# Sum rule for the imaginary thermal impedance

The thermal impedance of a heat path depends on where its heat capacity sits and on all its time constants. For a given steady resistance and a given high-frequency limit of the impedance, the area under its negative imaginary part, drawn against the logarithm of frequency, depends on neither. For a passive linear path,

$$
\int_0^\infty \left[-\operatorname{Im} Z(i\omega)\right] \frac{d\omega}{\omega}=\frac{\pi}{2}\,(R-R_\infty), \tag{1}
$$

where $R=Z(0)$ is the finite steady resistance and $R_\infty$ is the limit of $Z(i\omega)$ as $\omega\to\infty$. If all heat entering the path first meets heat capacity, then $R_\infty=0$ and the area is $\pi R/2$. The derivation below treats a finite thermal network first, then a continuous distribution of time constants, and then a uniform leg.

## Conventions and premises

Temperatures $\theta$ are measured from that of a reservoir held at fixed temperature. Heat flow $P$ is positive into the path. Sinusoidal quantities are written as $\theta(t)=\operatorname{Re}[\hat\theta e^{i\omega t}]$ with $\omega>0$, and the impedance is $Z(i\omega)=\hat\theta_{\rm p}/\hat P$, where $\theta_{\rm p}$ is the temperature of the heated port. With this sign of the exponent, a temperature that lags the heat flow has $\operatorname{Im}Z<0$. The abbreviation

$$
X(\omega)=-\operatorname{Im}Z(i\omega)
$$

is used throughout, and $d\ln\omega=d\omega/\omega$.

The path consists of $N$ nodes under these premises:

1. Node $j$ has heat capacity $C_j>0$. Nodes $j$ and $k$ are joined by a conductance $G_{jk}=G_{kj}\ge 0$, and node $j$ is joined to the reservoir by $g_j\ge 0$. All these coefficients are independent of temperature and time.
2. Every node is connected to the reservoir through some chain of positive conductances.
3. The heat $P$ is shared among the nodes in fractions $b_j\ge0$ with $\sum_j b_j=1$. The port temperature is $\theta_{\rm p}=\sum_j b_j\theta_j+R_\infty P$, where $R_\infty\ge0$ is a series resistance without heat capacity.

## From the heat balance to a sum of relaxations

The heat balance of node $j$ is

$$
C_j\frac{d\theta_j}{dt}=-g_j\theta_j-\sum_{k\ne j}G_{jk}(\theta_j-\theta_k)+b_jP .
$$

Collect the heat capacities in the diagonal matrix $\mathbf C$ and the conductances in the symmetric matrix $\mathbf K$, with $K_{jj}=g_j+\sum_{k\ne j}G_{jk}$ and $K_{jk}=-G_{jk}$ for $j\neq k$. For sinusoidal heating the balance becomes

$$
(\mathbf K+i\omega\mathbf C)\,\hat{\boldsymbol\theta}=\mathbf b\,\hat P. \tag{2}
$$

The matrix $\mathbf K$ is positive definite. For any real vector $\boldsymbol\theta$,

$$
\boldsymbol\theta^{T}\mathbf K\boldsymbol\theta=\sum_j g_j\theta_j^2+\sum_{j<k}G_{jk}(\theta_j-\theta_k)^2\ \ge 0 .
$$

If this vanishes, nodes joined by a positive conductance have equal temperatures, and nodes joined to the reservoir have $\theta_j=0$. By premise 2 every $\theta_j$ is then zero.

Next define $\mathbf M=\mathbf C^{-1/2}\mathbf K\mathbf C^{-1/2}$. It is real, symmetric and positive definite, so it has orthonormal real eigenvectors $\mathbf v_n$ with eigenvalues $\lambda_n>0$. Write $\lambda_n=1/\tau_n$. Since

$$
\mathbf K+i\omega\mathbf C=\mathbf C^{1/2}(\mathbf M+i\omega\mathbf 1)\mathbf C^{1/2},
$$

and $\lambda_n+i\omega\neq0$, the matrix in equation (2) can be inverted:

$$
(\mathbf K+i\omega\mathbf C)^{-1}=\sum_{n}\frac{\mathbf C^{-1/2}\mathbf v_n\mathbf v_n^{T}\mathbf C^{-1/2}}{1/\tau_n+i\omega}.
$$

Multiplying by $\mathbf b^T$ on the left and $\mathbf b$ on the right, and adding the series resistance, gives

$$
Z(i\omega)=R_\infty+\sum_{n}\frac{R_n}{1+i\omega\tau_n},\qquad
R_n=\tau_n\left(\mathbf v_n^{T}\mathbf C^{-1/2}\mathbf b\right)^2\ge0. \tag{3}
$$

The weights are squares because heat enters and temperature is read with the same fractions $b_j$. Setting $\omega=0$ in equation (3) yields

$$
\sum_nR_n=R-R_\infty. \tag{4}
$$

Letting $\omega\to\infty$ removes every term of the sum, which confirms that $R_\infty$ is the high-frequency limit of $Z$.

## The area of one relaxation

For one term of equation (3),

$$
-\operatorname{Im}\frac{1}{1+i\omega\tau}=\frac{\omega\tau}{1+\omega^2\tau^2}.
$$

Division by $\omega$ leaves an elementary integral:

$$
\int_0^\infty\frac{\omega\tau}{1+\omega^2\tau^2}\,\frac{d\omega}{\omega}
=\int_0^\infty\frac{\tau\,d\omega}{1+\omega^2\tau^2}
=\Big[\arctan(\omega\tau)\Big]_0^\infty=\frac{\pi}{2}. \tag{5}
$$

The time constant has dropped out. The integrand on the left is a function of $\ln\omega+\ln\tau$, so a change of $\tau$ slides the curve along the logarithmic frequency axis and leaves its area unchanged.

## Summing over the time constants

For a finite network the integral of the sum is the sum of the integrals. Equations (3), (4) and (5) give

$$
\int_0^\infty X(\omega)\frac{d\omega}{\omega}=\frac{\pi}{2}\sum_nR_n=\frac{\pi}{2}(R-R_\infty),
$$

which is equation (1).

A distributed path can have infinitely many time constants, or a continuous range of them. Let its impedance have the form

$$
Z(i\omega)=R_\infty+\int_{(0,\infty)}\frac{d\rho(\tau)}{1+i\omega\tau}, \tag{6}
$$

where $\rho$ is a non-negative measure of finite total weight. A discrete set of time constants is included as a set of point weights. At $\omega=0$ the total weight is seen to be $R-R_\infty$. For $\omega\to\infty$ the integrand tends to zero at each $\tau>0$ and its modulus stays below 1, so the integral vanishes by dominated convergence. The constant is therefore again the high-frequency limit.

The area is now a double integral,

$$
\int_0^\infty X(\omega)\frac{d\omega}{\omega}
=\int_0^\infty d\omega\int_{(0,\infty)}\frac{\tau}{1+\omega^2\tau^2}\,d\rho(\tau).
$$

Its integrand is non-negative, so Tonelli's theorem permits the exchange of the two integrations. The integral over $\omega$ equals $\pi/2$ for every $\tau$ by equation (5), and the remaining integral is the total weight:

$$
\int_0^\infty X(\omega)\frac{d\omega}{\omega}
=\frac{\pi}{2}\int_{(0,\infty)}d\rho(\tau)=\frac{\pi}{2}(R-R_\infty).
$$

This proves equation (1) for any distribution of time constants covered by equation (6).

The same representation limits the height of the curve. Since $(1-\omega\tau)^2\ge0$ implies $\omega\tau/(1+\omega^2\tau^2)\le 1/2$,

$$
X(\omega)\le\tfrac12(R-R_\infty). \tag{7}
$$

A single relaxation reaches this bound at $\omega\tau=1$.

## A uniform leg

Consider a leg of length $L$, cross-section $A$, thermal conductivity $k$ and heat capacity per volume $c$. Its sides are insulated. Heat enters uniformly at $x=0$, and the end $x=L$ is held at $\theta=0$. No electric current flows, so there is neither Joule heat nor Peltier heat, and $k$ is the conductivity at zero current. Heat conduction then obeys

$$
\frac{d^2\hat\theta}{dx^2}=q^2\hat\theta,\qquad q^2=\frac{i\omega c}{k},\qquad
-kA\,\hat\theta'(0)=\hat P,\qquad \hat\theta(L)=0. \tag{8}
$$

The solution that vanishes at $x=L$ is $\hat\theta=B\sinh[q(L-x)]$. The heat flow at the port is $\hat P=kAqB\cosh(qL)$, and therefore

$$
Z_{\rm leg}(i\omega)=R_{\rm leg}\,\frac{\tanh\sqrt{i\omega\tau_L}}{\sqrt{i\omega\tau_L}},\qquad
R_{\rm leg}=\frac{L}{kA},\qquad \tau_L=\frac{cL^2}{k}. \tag{9}
$$

To show that this impedance has the form of equation (6), project equation (8) on the functions $\varphi_n=\cos(a_nx/L)$ with $a_n=(n+\tfrac12)\pi$ and $n=0,1,2,\dots$ They satisfy $\varphi_n'(0)=0$ and $\varphi_n(L)=0$. With $c_n=\int_0^L\varphi_n\hat\theta\,dx$, two integrations by parts give

$$
\int_0^L\varphi_n\hat\theta''\,dx=\frac{\hat P}{kA}-\frac{a_n^2}{L^2}c_n=q^2c_n,
\qquad
c_n=\frac{\hat P L^2}{kA\,(a_n^2+i\omega\tau_L)}.
$$

By the Sturm–Liouville theorem the $\varphi_n$ are complete on $0\le x\le L$, and each has $\int_0^L\varphi_n^2dx=L/2$. Hence $\hat\theta=(2/L)\sum_nc_n\varphi_n$ in the mean-square sense. Because $|c_n|$ is bounded by a constant times $1/a_n^2$, the series converges uniformly. Its sum is continuous and so equals $\hat\theta$ at every point, including $x=0$:

$$
Z_{\rm leg}(i\omega)=R_{\rm leg}\sum_{n=0}^\infty\frac{2}{a_n^2+i\omega\tau_L}
=\sum_{n=0}^\infty\frac{R_n}{1+i\omega\tau_n},\qquad
R_n=\frac{2R_{\rm leg}}{a_n^2},\quad \tau_n=\frac{\tau_L}{a_n^2}. \tag{10}
$$

All weights are positive, and no constant term appears. The sum rule therefore gives an area of $\pi R_{\rm leg}/2$ for the leg.

Comparison of equation (10) with the expansion $\tanh w/w=1-w^2/3+\dots$, where $w^2=i\omega\tau_L$, gives two sums:

$$
\sum_nR_n=R_{\rm leg},\qquad \sum_nR_n\tau_n=\tfrac13R_{\rm leg}\tau_L. \tag{11}
$$

For numerical work set $u=\sqrt{2\omega\tau_L}$, so that $\sqrt{i\omega\tau_L}=(1+i)u/2$. Separating real and imaginary parts of equation (9) gives

$$
X(\omega)=R_{\rm leg}\,\frac{\sinh u-\sin u}{u\,(\cosh u+\cos u)},\qquad \frac{d\omega}{\omega}=\frac{2\,du}{u}. \tag{12}
$$

## Closing the area outside a finite band

Suppose $X$ is known between $\omega_1$ and $\omega_2$. The two missing areas of the leg can be obtained from the end values of $X$.

**Low end.** The missing area is $\sum_nR_n\arctan(\omega_1\tau_n)$, while $X(\omega_1)=\sum_nR_n\,\omega_1\tau_n/(1+\omega_1^2\tau_n^2)$. For $y\ge0$ both $\arctan y$ and $y/(1+y^2)$ lie between $y-y^3$ and $y$. Since $\tau_n\le\tau_0$, equation (11) shows that the missing area equals $X(\omega_1)$ to within

$$
\sum_nR_n(\omega_1\tau_n)^3\le(\omega_1\tau_0)^2\,\tfrac13R_{\rm leg}\,\omega_1\tau_L .
$$

**High end.** In equation (12),

$$
\frac{\sinh u-\sin u}{\cosh u+\cos u}=1-\frac{e^{-u}+\sin u+\cos u}{\cosh u+\cos u}.
$$

For $u\ge u_2=\sqrt{2\omega_2\tau_L}$ the last fraction has a modulus of at most $\delta=(e^{-u_2}+\sqrt2)/(\cosh u_2-1)$. Replacing the ratio by 1 gives $X(\omega_2)=R_{\rm leg}/u_2$ and a missing area of

$$
\int_{u_2}^\infty\frac{R_{\rm leg}}{u}\,\frac{2\,du}{u}=\frac{2R_{\rm leg}}{u_2}.
$$

The missing area thus equals $2X(\omega_2)$ to within $4\delta R_{\rm leg}/u_2$. Combining both ends with the sum rule,

$$
\frac{\pi}{2}R_{\rm leg}\simeq X(\omega_1)+\int_{\omega_1}^{\omega_2}X\,\frac{d\omega}{\omega}+2X(\omega_2), \tag{13}
$$

with an error no larger than the sum of the two stated bounds.

## Numerical illustration: a thermoelectric cooler leg

Take a model leg that stands for a bismuth telluride cooler element, with one end at fixed temperature and no electric current. It is 0.5 mm long and has a square cross-section of side 0.5 mm. Its conductivity is assumed to be 1.5 W/(m K) and its heat capacity per volume 1.2 J/(cm³ K). A contact film without heat capacity, of assumed resistance 100 K/W, lies between the heater and the leg. The results belong to this model.

Equation (9) gives $R_{\rm leg}$ = 1333.3 K/W and $\tau_L$ = 0.200 s. The steady resistance seen by the heater is $R$ = 1433.3 K/W, and the film supplies $R_\infty$ = 100 K/W.

The table compares $X$ for the leg with $X$ for a single node that has the same resistance $R_{\rm leg}$ and the same total heat capacity $cAL$. The time constant of that node is $R_{\rm leg}cAL=\tau_L$. The film is in series in both cases and does not enter $X$.

| Frequency $\omega/2\pi$ (Hz) | $X$, leg (K/W) | $X$, single node (K/W) |
|---|---|---|
| 0.01 | 5.58 | 16.8 |
| 0.1 | 55.7 | 165 |
| 1 | 445 | 650 |
| 10 | 268 | 105 |
| 100 | 84.1 | 10.6 |

The leg has the smaller $X$ at the first three frequencies and the larger $X$ at the last two. On the interval $1\le u\le4$ its largest value is 556 K/W, reached at 2.02 Hz. This lies below the bound $R_{\rm leg}/2$ = 667 K/W of equation (7), which the single node attains. The two curves differ in shape and have equal areas.

How can the leg have the same area as the single node when its peak is lower? The plot shows $X$ for both against the logarithm of frequency, with $R_{\rm leg}$ = 1333.3 K/W and $\tau_L$ = 0.200 s held fixed. The single node rises to the bound and falls off quickly on both sides, while the leg stays below the bound and makes up the difference with a long tail at high frequency.

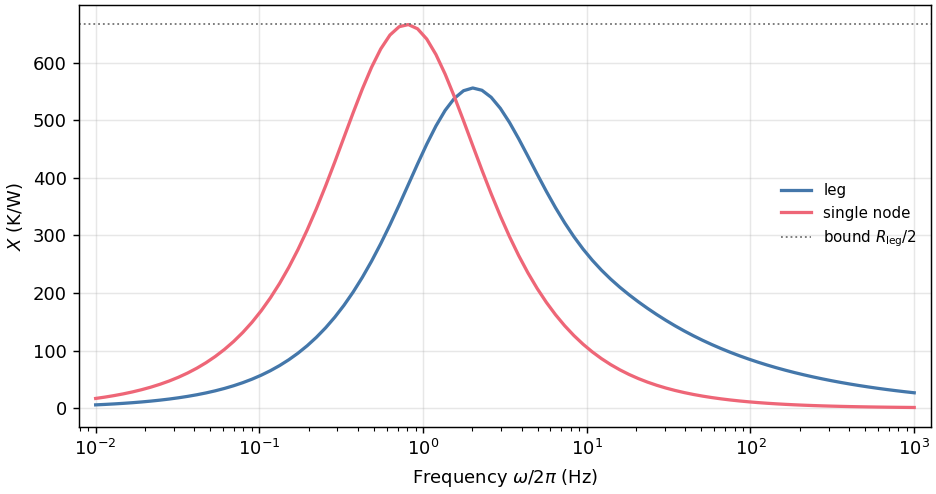

Now apply equation (13) to the leg between 0.01 Hz and 100 Hz. The three contributions are:

- below the band, $X(\omega_1)$ = 5.6 K/W;
- within the band, by numerical integration of equation (12), 1920.6 K/W;
- above the band, $2X(\omega_2)$ = 168.2 K/W.

Their sum is 2094.4 K/W, and the bounds derived above limit its error to 2.7 × 10⁻⁴ K/W. Multiplication by $2/\pi$ returns 1333.3 K/W, the resistance of the leg. Subtracting this from the steady resistance leaves 100.0 K/W, the resistance of the contact film.